Travelling dissolution front in a permeable porous oxide: limits and scaling

HF that soaks into a porous oxide dissolves it throughout a zone of finite depth. Two scales govern the removal: the depth λ that HF reaches before it is consumed, and the time t0 needed to dissolve the pore walls at full HF concentration. With the cleared space mixed and storage of HF in the liquid dropped, a deep layer clears by a front of speed λ/t0. A thin layer clears almost uniformly in the time t0. The derivation below gives both limits, their corrections and the crossovers, with numbers for a model of oxidised porous silicon during sacrificial removal.

1. Model and conventions

The coordinate x points from the outer face into the layer. The local solid fraction is s(x,t), initially s0, and the pores are filled with liquid. C is the HF concentration in the liquid, and C0 is its value in the bath. The model rests on these premises:

• The porous silicon is oxidised right through, so the solid is all oxide.
• A wetted wall recedes at the speed kC, with constant k.
• The wetted area per total volume, S, stays constant until the local solid is gone. Parallel plates etched on both faces have this property: their thickness is h = 2s/S, and it shrinks while the face area stays the same.
• The diffusive HF flux per total cross-section is −D ∂C/∂x, with constant effective diffusivity D.
• Dissolving unit volume of solid uses the amount β of HF.

The solid therefore obeys

∂s/∂t = −kSC while s > 0.

If storage and flow of HF in the liquid are dropped, the HF balance is

D ∂²C/∂x² = βkSC.

This is the quasi-steady approximation. Section 4 restores the dropped terms.

2. Dimensional analysis

In these equations k and S occur as the product kS. Its dimension is volume per amount and time, so βkS is a rate. The remaining quantities give

λ = √(D/(βkS)), the penetration depth,
t0 = s0/(kSC0), the clearing time at full concentration.

Measure x in λ, t in t0, C in C0 and s in s0. The quasi-steady equations then contain no parameter. In a deep layer whose cleared space is held at C0, the front speed must be a pure number times λ/t0. The next section shows that this number is 1.

Three further ratios enter when the premises are widened:

ℓ = L/λ, for a layer of thickness L,
g = D/D0, for a stagnant liquid of diffusivity D0 in the cleared space,
ε = (1 − s0)C0/(βs0), for HF stored in the pores.

3. The front in a deep layer

Let the front, where s reaches zero, move at constant speed V, and let z = x − Vt be the distance ahead of it. The cleared space is mixed, so C = C0 at z = 0. The decaying solution of the HF balance is

C = C0 exp(−z/λ).

In the moving frame the solid equation becomes V ds/dz = kSC. Integrating from s = 0 at z = 0 gives

s = (kSC0λ/V)[1 − exp(−z/λ)].

Far ahead s must equal s0. Hence V = kSC0λ/s0, or

V = λ/t0 = (C0/s0) √(kSD/β).

The start-up fits this front without a further transient. Before the outer face clears, C = C0 exp(−x/λ) and s = s0 − kSC0 t exp(−x/λ). At t = t0 the face reaches s = 0 and the profile is s0[1 − exp(−x/λ)], which is the travelling profile. The front position is therefore X = V(t − t0) from then on.

The scaling follows from the product of depth and rate. Doubling kS doubles the local loss rate but shortens λ by √2, so V gains a factor √2. Doubling C0 leaves λ unchanged and doubles V.

4. HF stored in the liquid

As solid dissolves, liquid flows in to fill its place. Assume that dissolution adds no liquid volume. With pore fraction φ = 1 − s and liquid flow U per total area, the balances are

∂φ/∂t + ∂U/∂x = 0,
φ ∂C/∂t + U ∂C/∂x = D ∂²C/∂x² − βkSC.

For a steady front with no flow far ahead, the first balance gives U = V[φ − (1 − s0)]. In the second, the changing part of φ cancels:

−(1 − s0)V dC/dz = D d²C/dz² − βkSC.

Insert C = C0 exp(−qz). The solid balance requires Vq = kSC0/s0, so

Dq² = βkS + (1 − s0)kSC0/s0 = βkS(1 + ε).

The speed with storage, Vε, is then

Vε = V/√(1 + ε).

The ratio ε also compares two times: the pore diffusion time (1 − s0)λ²/D divided by t0 equals ε. Its limits are

small ε: Vε ≈ V(1 − ε/2),
large ε: Vε ≈ √(kSDC0/[s0(1 − s0)]) · [1 − 1/(2ε)].

At large ε the HF demand β drops out, because filling the pores with HF takes more reagent than dissolving the walls. The two leading forms cross at ε = 1, where the speed is V/√2. The corresponding crossover values are

C0 = βs0/(1 − s0) at fixed s0 and β,
s0 = C0/(β + C0) at fixed C0 and β,
β = (1 − s0)C0/s0 at fixed s0 and C0.

Below the crossover concentration the speed grows as C0, and above it as √C0. For s0 small compared with 1 and kS fixed, the speed varies as 1/s0 above the crossover fraction and as 1/√s0 below it.

5. A layer of finite thickness

Let the layer end at an impermeable base, x = L. Storage and flow of HF are dropped again. The cleared space now holds stagnant liquid of diffusivity D0 ≥ D, with concentration C0 at x = 0 and Cf at the front x = X. Setting g = 0 recovers the mixed liquid.

Define the dissolved fraction Φ = s0 − s, the time integral of kSC. At any point that still holds solid, λ² ∂²C/∂x² = C has held at all earlier times, so Φ obeys the same equation. With Φ = s0 at the front and zero slope at the base,

Φ = s0 cosh((L − x)/λ)/cosh u, where u = (L − X)/λ.

The concentration has the same shape with Cf in place of s0. Equating ∂Φ/∂t to kSC gives the front speed

dX/dt = V (Cf/C0) coth u.

The flux through the stagnant liquid equals the flux into the layer:

D0(C0 − Cf)/X = (D Cf/λ) tanh u.

Since X/λ = ℓ − u, this means C0/Cf = 1 + g(ℓ − u) tanh u. The removal time T is t0 for the outer face plus the travel time:

T/t0 = 1 + ∫ tanh u [1 + g(ℓ − u) tanh u] du, from u = 0 to ℓ.

The first term integrates to ln cosh ℓ. In the second, write tanh²u = 1 − sech²u and integrate by parts, which gives g(ℓ²/2 − ln cosh ℓ). The result is

T = t0 [1 + (1 − g) ln cosh ℓ + gℓ²/2].

6. Thin, deep and very deep layers

For small ℓ, ln cosh ℓ = ℓ²/2 − ℓ⁴/12 + …, so

T = t0 [1 + ℓ²/2 − (1 − g)ℓ⁴/12 + …].

The leading correction does not contain g, so stirring the cleared space first matters at order ℓ⁴. Written out, the first two terms are a reaction time and a diffusion time:

T ≈ s0/(kSC0) + βs0L²/(2DC0).

For large ℓ, ln cosh ℓ = ℓ − ln 2 + ln(1 + exp(−2ℓ)), so

T ≈ t0 [gℓ²/2 + (1 − g)(ℓ − ln 2) + 1].

In mixed liquid this is T ≈ L/V + (1 − ln 2)t0. The constant combines the wait t0 at the outer face with a saving of t0 ln 2, since the closed base lets HF build up there.

The leading forms cross at two thicknesses:

• L = λ, where the uniform time t0 equals the front time L/V of mixed liquid.
• L = 2λ(1 − g)/g, where the linear and quadratic terms of the deep form are equal.

A linear range between them requires 2(1 − g)/g > 1, that is g < 2/3. Beyond the second crossover T tends to βs0L²/(2D0C0), which contains neither k nor S: supply through the cleared space sets the time.

7. Regimes of each parameter

Rate constant and wetted area. Both act through kS. At fixed L the first crossover is kS = D/(βL²). Below it T ≈ t0, with the diffusion time above as correction. Far above it, mixed liquid gives T proportional to 1/√(kS), with correction (1 − ln 2)t0. Stagnant liquid gives the floor βs0L²/(2D0C0), with leading correction (1 − g)L/V. The crossover to this floor is kS = 4(1 − g)²D/(g²βL²).

The local power law in mixed liquid follows by differentiation. T falls as (kS) to the power −p, with

p = 1 − ℓ tanh ℓ/[2(1 + ln cosh ℓ)].

It runs from p = 1 in thin layers to p = 1/2 in deep ones.

Pore diffusivity. In mixed liquid the crossover is D = βkSL². At larger D, T ≈ t0[1 + βkSL²/(2D)]. At smaller D, T ≈ L/V + (1 − ln 2)t0, and the leading term varies as 1/√D. Stagnant liquid at fixed D0 adds a time that tends to βs0L²/(2D0C0) as D → 0.

Liquid diffusivity. The full formula is linear in 1/D0. The stagnant liquid adds g t0(ℓ²/2 − ln cosh ℓ) to the mixed-liquid time. This addition vanishes for large D0 and is greatest at D0 = D, where T = t0(1 + ℓ²/2).

HF demand. The crossover is β = D/(kSL²). Below it T ≈ t0 with a correction linear in β. Far above it T grows as √β in mixed liquid. In stagnant liquid T grows as β once β is far above both this crossover and the second one, β = 4(1 − g)²D/(g²kSL²).

Concentration and solid fraction. With storage dropped, T is proportional to s0/C0 for every thickness, at fixed kS, D, D0 and β. For a deep front in mixed liquid, the departure from this rule is governed by ε.

8. Numbers for oxidised porous silicon

Take a bath with C0 = 0.001 mol/cm³ and a layer of L = 20 µm. The following are assumed parameters of the model:

• wall etch speed kC0 = 0.2 nm/s
• wetted area S = 0.1 nm⁻¹
• initial solid fraction s0 = 0.5
• HF demand β = 0.22 mol/cm³
• pore diffusivity D = 5 × 10⁻¹⁰ m²/s
• liquid diffusivity D0 = 2 × 10⁻⁹ m²/s

All results below belong to this model. For plates, the wall thickness is 2s0/S = 10 nm. The scales are

t0 = 25 s,
λ = 10.7 µm,
V = 0.426 µm/s.

The storage ratio is ε = 0.00455. It lowers the speed of a deep front by 0.23 %. The crossover ε = 1 would need C0 = 0.220 mol/cm³ at this s0, or s0 = 0.00452 at this C0.

With g = 0.250, the crossovers in thickness lie at 10.7 µm and 64.0 µm. The removal times are:

L = 2 µm: 25.44 s mixed, 25.44 s stagnant
L = 20 µm: 55.16 s mixed, 58.62 s stagnant
L = 200 µm: 476.7 s mixed, 1464 s stagnant

For the 20 µm layer, ℓ = 1.88. The deep form for mixed liquid gives 54.58 s, while the thin form cut after ℓ² gives 69.00 s. The deep form is the closer of the two.

When the outer face of this layer clears, the base still holds the fraction 1 − 1/cosh ℓ = 0.701 of its initial solid. Its plates are then 7.01 nm thick.

The plot below shows the removal time against layer thickness for mixed and stagnant liquid, with C0 = 0.001 mol/cm³ and the assumed parameters held at the values above. Thin layers clear in about t0 in either liquid, and the two curves are still close together at L = λ. In deeper layers the mixed curve joins the front time L/V, while the stagnant curve turns upward towards the quadratic law.

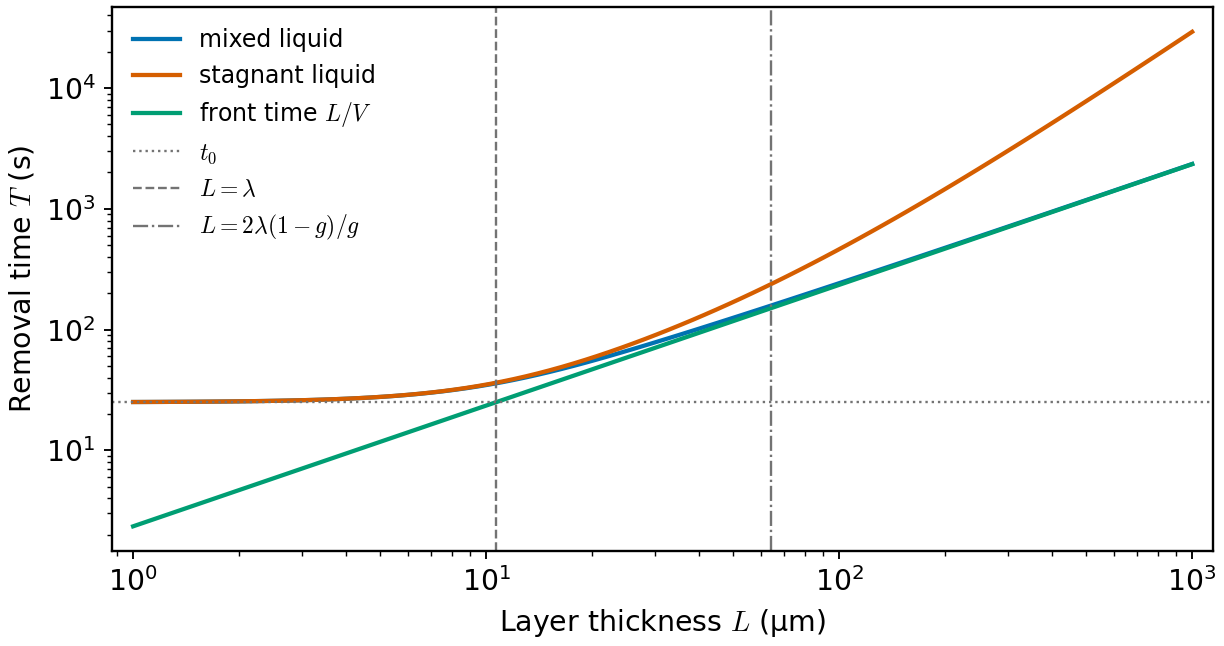

At L = 20 µm, and with the other parameters held, the first crossover lies at

S = 0.0284 nm⁻¹, or
D = 1.76 × 10⁻⁹ m²/s in mixed liquid, or
β = 0.0625 mol/cm³.

The supply floor takes over near S = 1.02 nm⁻¹. At the stated S the local power is p = 0.594, so a small relative rise in k shortens removal in mixed liquid by the fraction p of that rise.

A thickness limit for nearly uniform removal follows from the thin form. If transport may add one tenth to t0, then ℓ²/2 = 1/10 and L = λ/√5 = 4.77 µm. The full mixed-liquid formula gives L = λ arcosh(exp(1/10)) = 4.85 µm.